Active-space Hamiltonian with constrained screening
Worked model: a carbon dimer in hexagonal boron nitride (h-BN)

An active-space Hamiltonian treats the electrons of a few defect orbitals explicitly and represents their environment through modified integrals. The one derived here contains the mean field of the environment, an interaction screened by the transitions that the active space lacks, and a subtraction that keeps the active electrons from feeling their own mean field twice.

1. Conventions

Orbitals are real and orthonormal, and ħ = 1, so frequencies are energies. Let E_pq = Σ_σ â†_pσ â_qσ, summed over spin. In the bare integrals v_pq,rs = (pq|rs), the orbitals p, q belong to electron 1 and r, s to electron 2. The Hamiltonian is

  H = Σ h_pq E_pq + ½ Σ v_pq,rs (E_pq E_rs − δ_qr E_ps).   (1)

The reference state is a closed-shell Hartree–Fock determinant with spin-summed density matrix D, Fock matrix F and a nonzero gap. Some of its filled and some of its empty canonical orbitals span the active space A, and the others form the environment. For any interaction X we define Coulomb and exchange matrices

  J[X]_pq = Σ_rs X_pq,rs D_rs,   K[X]_pq = Σ_rs X_pr,sq D_rs.   (2)

A subscript A or env restricts r and s to that set of orbitals.

2. Freezing the environment

Keep the filled environment orbitals doubly occupied and the empty ones empty, and project (1) onto these configurations. Terms made of environment operators alone give a constant, and terms made of active operators alone are unchanged. A mixed term survives if it removes an electron from a filled environment orbital c and puts it back. The direct ordering gives 2(pq|cc), since both spins of c contribute. The exchange ordering gives −(pc|cq), since the spins must match. With D_cc = 2, the frozen Hamiltonian H_fr has the form (1) on A, with bare integrals and the one-body matrix

  h_eff = h + J_env[v] − ½ K_env[v].   (3)

The Fock matrix also contains the mean field of the active electrons, so on A

  F = h_eff + J_A[v] − ½ K_A[v].   (4)

3. Splitting the polarisation

A transition from a filled orbital l to an empty orbital m has the pair density |lm⟩ and the orbital energy difference Δ_lm. The independent-particle polarisation is

  P(ω) = Σ_lm |lm⟩⟨lm| · 4Δ_lm/(ω² − Δ_lm²),

where the factor 4 counts two spins and two time orderings. The interaction acts between pair densities, ⟨pq|v|rs⟩ = v_pq,rs. The direct random-phase approximation (RPA) defines the screened interaction by W = v + vPW, or W = (1 − vP)⁻¹v.

Write P = P_A + P_R. The part P_A holds the transitions with both l and m active. The rest, P_R, includes those between the active space and the environment. The constrained interaction is

  W_R = (1 − vP_R)⁻¹ v.   (5)

Multiplying out gives (1 − vP_R)(1 − W_R P_A) = 1 − vP_R − vP_A. At every frequency where the inverses exist, therefore,

  W = (1 − W_R P_A)⁻¹ W_R.   (6)

An RPA calculation inside A with the interaction W_R(ω) thus recovers the active block of the full W, with each transition counted once. Starting it from W instead gives (1 − W P_A)⁻¹W = [1 − 2(W_R P_A)]⁻¹W_R, which counts the active transitions twice.

4. The mean-field term to subtract

To obtain a Hamiltonian we take as a premise that the environment acts through a linear and instantaneous polarisation. From here on W_R without an argument means W_R(0), and M = W_R − v is the induced interaction on active pairs. The reference is self-consistent, so its environment is already relaxed in the mean active density D. The additional polarisation responds to the departure from that density:

  H_act = H_fr + ½ Σ M_pq,rs (E_pq − D_pq)(E_rs − D_rs).   (7)

Expand the product and bring E_pq E_rs into the ordering of (1). The two-body integrals become v + M = W_R. The cross terms give −J_A[M], and the reordering leaves the one-body matrix C_ps = ½ Σ_q M_pq,qs. Apart from a constant, H_act has the form (1) with the integrals W_R and the one-body matrix

  t = h_eff − J_A[M] + C.   (8)

Eliminating h_eff with (4) gives

  t = F_R − (J_A[W_R] − ½ K_A[W_R]),
  F_R = F − ½ K_A[M] + C.   (9)

Here F_R is the Fock matrix with its active exchange screened and with C added. The bracket is the active-space mean field, which the two-body part of H_act generates again at the density D. For M = 0, (9) reduces to t = h_eff.

5. A model with four orbitals and four electrons

Orbitals 1 and 2 stand for the two carbon atoms, on a nitrogen site and a boron site, and span A. A filled orbital c and an empty orbital e stand for the h-BN host. The integrals, with i = 1, 2, are

  (11|11) = (22|22) = U,   (11|22) = V,
  (ii|cc) = (ii|ee) = j_i,   (ic|ic) = k_i,
  (11|ce) = −(22|ce) = g,   (ce|ce) = κ.

Integrals not related to these by permutation symmetry vanish. We assume U = 6 eV, V = 3 eV, j₁ = 1 eV, j₂ = 0.8 eV, k₁ = 0.3 eV, k₂ = 0.1 eV, g = 2 eV and κ = 3 eV.

We specify the reference by its Fock matrix and work back to h. With Pauli matrices in the basis (1, 2),

  F = −½ Δ_A (cos θ σ_z + sin θ σ_x) on A,
  F_cc = −½ Δ_R,   F_ee = ½ Δ_R,

and the other elements are zero. We assume Δ_A = 7 eV, Δ_R = 20 eV and cos θ = 0.4, with sin θ > 0. All numbers below belong to this model and are not properties of the real defect.

The filled active orbital is a = (cos(θ/2), sin(θ/2)) and the empty one is b = (−sin(θ/2), cos(θ/2)). On A, D = 1 + cos θ σ_z + sin θ σ_x. Define the operators

  N = E₁₁ + E₂₂,   x = E₁₁ − E₂₂,   y = E_ce + E_ec.

The mean charge imbalance of the dimer is x₀ = 2 cos θ = 0.80. The environment block of F requires

  h_ce = −g x₀,
  h_cc = −½ Δ_R − Σ_i D_ii (j_i − ½ k_i),
  h_ee = ½ Δ_R − Σ_i D_ii j_i + κ,

and h has no elements between A and the environment.

6. The frozen dimer in closed form

Equation (3) reads (h_eff)_ii = h_ii + 2j_i − k_i and (h_eff)₁₂ = h₁₂. The environment raises the two site levels by 1.7 eV and 1.5 eV. The active mean field has the diagonal elements ½U + V ± (½U − V) cos θ and the off-diagonal element −½V sin θ. Equation (4) then gives

  h_eff = −(½U + V) − d σ_z − τ σ_x,
  d = [½ (Δ_A + U) − V] cos θ,   τ = ½ (Δ_A − V) sin θ,   (10)

which fixes the remaining elements of h.

Put u = ½(U − V). For two active electrons the interaction equals V + ½u x², so up to a constant

  H_fr = −d x − τ (E₁₂ + E₂₁) + ½ u x².   (11)

The triplet has one electron on each site and eigenvalue zero in (11). For the singlets take the basis with both electrons on site 1, one on each site, and both on site 2. The matrix is

  [ 2u − 2d    −√2 τ       0      ]
  [ −√2 τ        0       −√2 τ    ]
  [    0       −√2 τ    2u + 2d   ]

and its eigenvalues ε obey

  ε [(ε − 2u)² − 4d²] − 4τ² (ε − 2u) = 0.

The substitution ε = (4/3)(u + ρ cos φ), with ρ² = u² + 3d² + 3τ², turns this cubic into an equation for cos 3φ. In ascending order the roots are

  ε_n = (4/3) {u + ρ cos[(Φ + 2π(n + 1))/3]},   n = 0, 1, 2,
  Φ = arccos[u (18d² − 9τ² − 2u²)/(2ρ³)].   (12)

For u > 0 and τ ≠ 0 the cubic is positive at ε = 0, so ε₀ < 0 and the ground state is a singlet. The excitation energies to the triplet and to the next singlet are E_T = −ε₀ and E_S = ε₁ − ε₀.

7. Screening in the model

With w = ½(U + V), the integrals U, V, g and κ form the normal-ordered part of ½(wN² + ux² + 2gxy + κy²). The transition a → b has the matrix element −sin θ in x and zero in N. The transition c → e has the matrix element 1 in y. The mixed transitions c → b and a → e share no integral with these channels. The j_i couple to E_cc + E_ee, which has no transition matrix element. The RPA therefore closes in the two channels (x, y):

  v = [ u  g ]     P_A = [ p_A  0 ]     P_R = [ 0   0  ]
      [ g  κ ]           [  0   0 ]           [ 0  p_R ]

  p_A = 4Δ_A sin²θ/(ω² − Δ_A²),   p_R = 4Δ_R/(ω² − Δ_R²).

The xx element of (5) is

  u_R(ω) = u + g² p_R/(1 − κp_R) = u + 4g²Δ_R/(ω² − Δ_R² − 4κΔ_R).

Inverting 1 − vP in one step gives instead

  W_xx = [u(1 − κp_R) + g²p_R] / [(1 − up_A)(1 − κp_R) − g²p_A p_R].

Divide numerator and denominator by 1 − κp_R. The result is W_xx = u_R(ω)/[1 − u_R(ω)p_A], which is the general identity (6) for this model.

At zero frequency

  u_R = u − λ,   λ = 4g²/(Δ_R + 4κ) = 0.500 eV.

The environment reduces the interaction from u = 1.50 eV to u_R = 1 eV, and the active transition reduces it further to W_xx = 0.676 eV. Counting the active transition twice would give 0.510 eV.

Since w is unscreened, the site integrals become U_R = U − λ and V_R = V + λ. Then J_A[M] = −λx₀σ_z and C = −λ/2, and (8) gives t = h_eff + λx₀σ_z − λ/2. The screened Hamiltonian is again (11), solved by (12), with

  u → u − λ,   d → d − λx₀,   τ unchanged.   (13)

8. The limit in which the model obeys (7)

Let Δ_R → ∞ at fixed λ, so that g² = λ(Δ_R + 4κ)/4. The other parameters stay fixed, and h follows from F as above. Because h_ce = −gx₀, the terms of (1) linear in y combine into g(x − x₀)y.

Acting on the doubly occupied c, the operator y creates the singlet with one electron in c and one in e. The amplitude is √2 and the energy cost is Δ_R plus terms that stay bounded. Second-order degenerate perturbation theory therefore adds to H_fr the operator

  −2g²(x − x₀)²/Δ_R → −½ λ (x − x₀)².   (14)

The other terms that lead out of the frozen space are pair transfers with the fixed amplitudes k_i and κ, and their contribution vanishes as 1/Δ_R. The coupling g enters in even powers, because it changes the occupation of e by one while the other terms change it by zero or two. Its next contributions are of order g²/Δ_R² and g⁴/Δ_R³, and these also vanish as 1/Δ_R.

Equation (14) is the added term of (7), with M = −λ in the x channel. In this limit the four-orbital Hamiltonian thus yields both the constrained interaction and the subtraction (9), without use of the RPA.

9. Numbers

The table gives (12) for four choices of active-space Hamiltonian. All entries are in eV.

  Row   Integrals   One-body matrix            u       d       τ       E_T     E_S
  I     v           h_eff                      1.500   1.400   1.833   2.923   4.913
  II    W_R         t from (9)                 1.000   1.000   1.833   3.108   4.666
  III   W_R         h_eff                      1.000   1.400   1.833   3.402   4.695
  IV    W_R         (9) with F in place of F_R 1.000   1.100   1.604   2.754   4.148

For comparison, we diagonalise (1) for all four orbitals, using every determinant with two electrons of each spin. The value of λ is held fixed, and entries are again in eV.

  Δ_R     g       E_T     E_S
  20      2.00    3.061   4.562
  200     5.15    3.102   4.653
  2000    15.86   3.107   4.665

The larger of the two differences from row II is 100 meV in the first line and 1.3 meV in the last. By (14), row II is the limit of these results.

Row III omits −J_A[M]. The response of the environment to the mean imbalance x₀ then enters twice, once through the reference orbitals and once through M. Its E_T exceeds that of row II by 0.29 eV, which is more than the whole screening shift of 0.19 eV from row I to row II.

Row IV follows from (10) with U_R and V_R in place of U and V. It subtracts a screened exchange term from a Fock matrix that contains the bare one. It lowers E_T from the frozen value by 0.17 eV, whereas row II raises it. The exchange term subtracted must therefore be built from the same interaction as the exchange term in the starting matrix: v for F, and W_R for F_R.

The choice of one-body matrix thus decides both the size and the sign of the screening shift, as the plot of E_T against g shows, with Δ_R = 20 eV, κ = 3 eV and the other assumed parameters fixed, so that λ grows as g². All curves start at about the frozen value, after which row III rises too steeply and row IV moves in the wrong direction. Row II follows the exact four-orbital result most closely, and the difference that remains comes from the finite Δ_R.

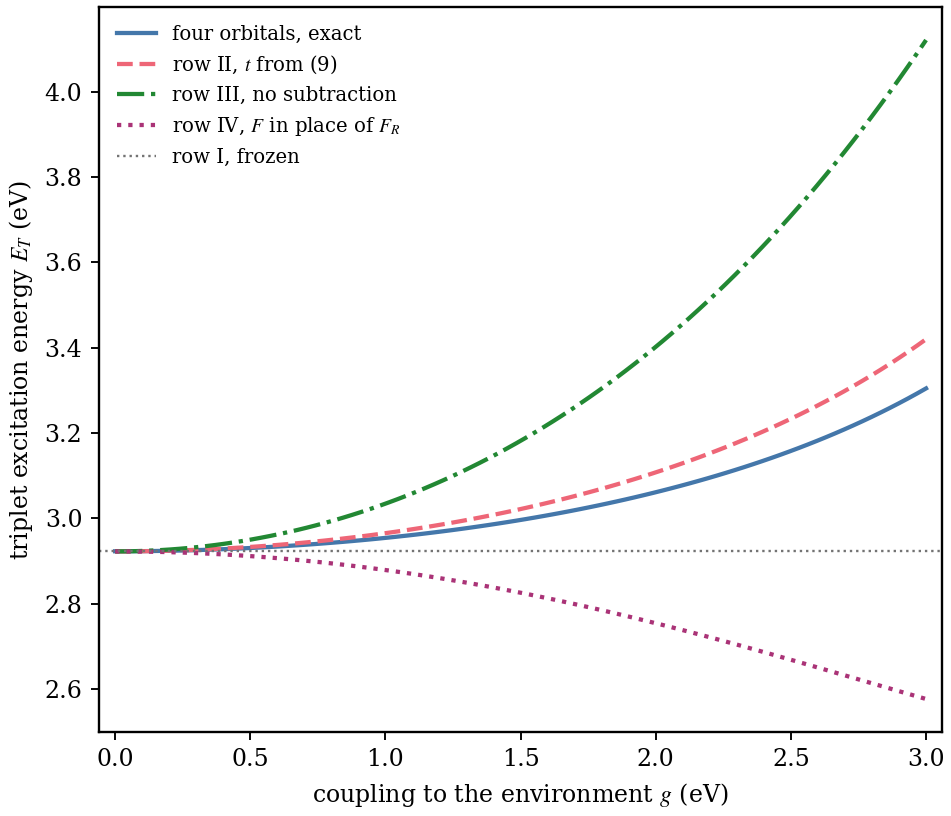

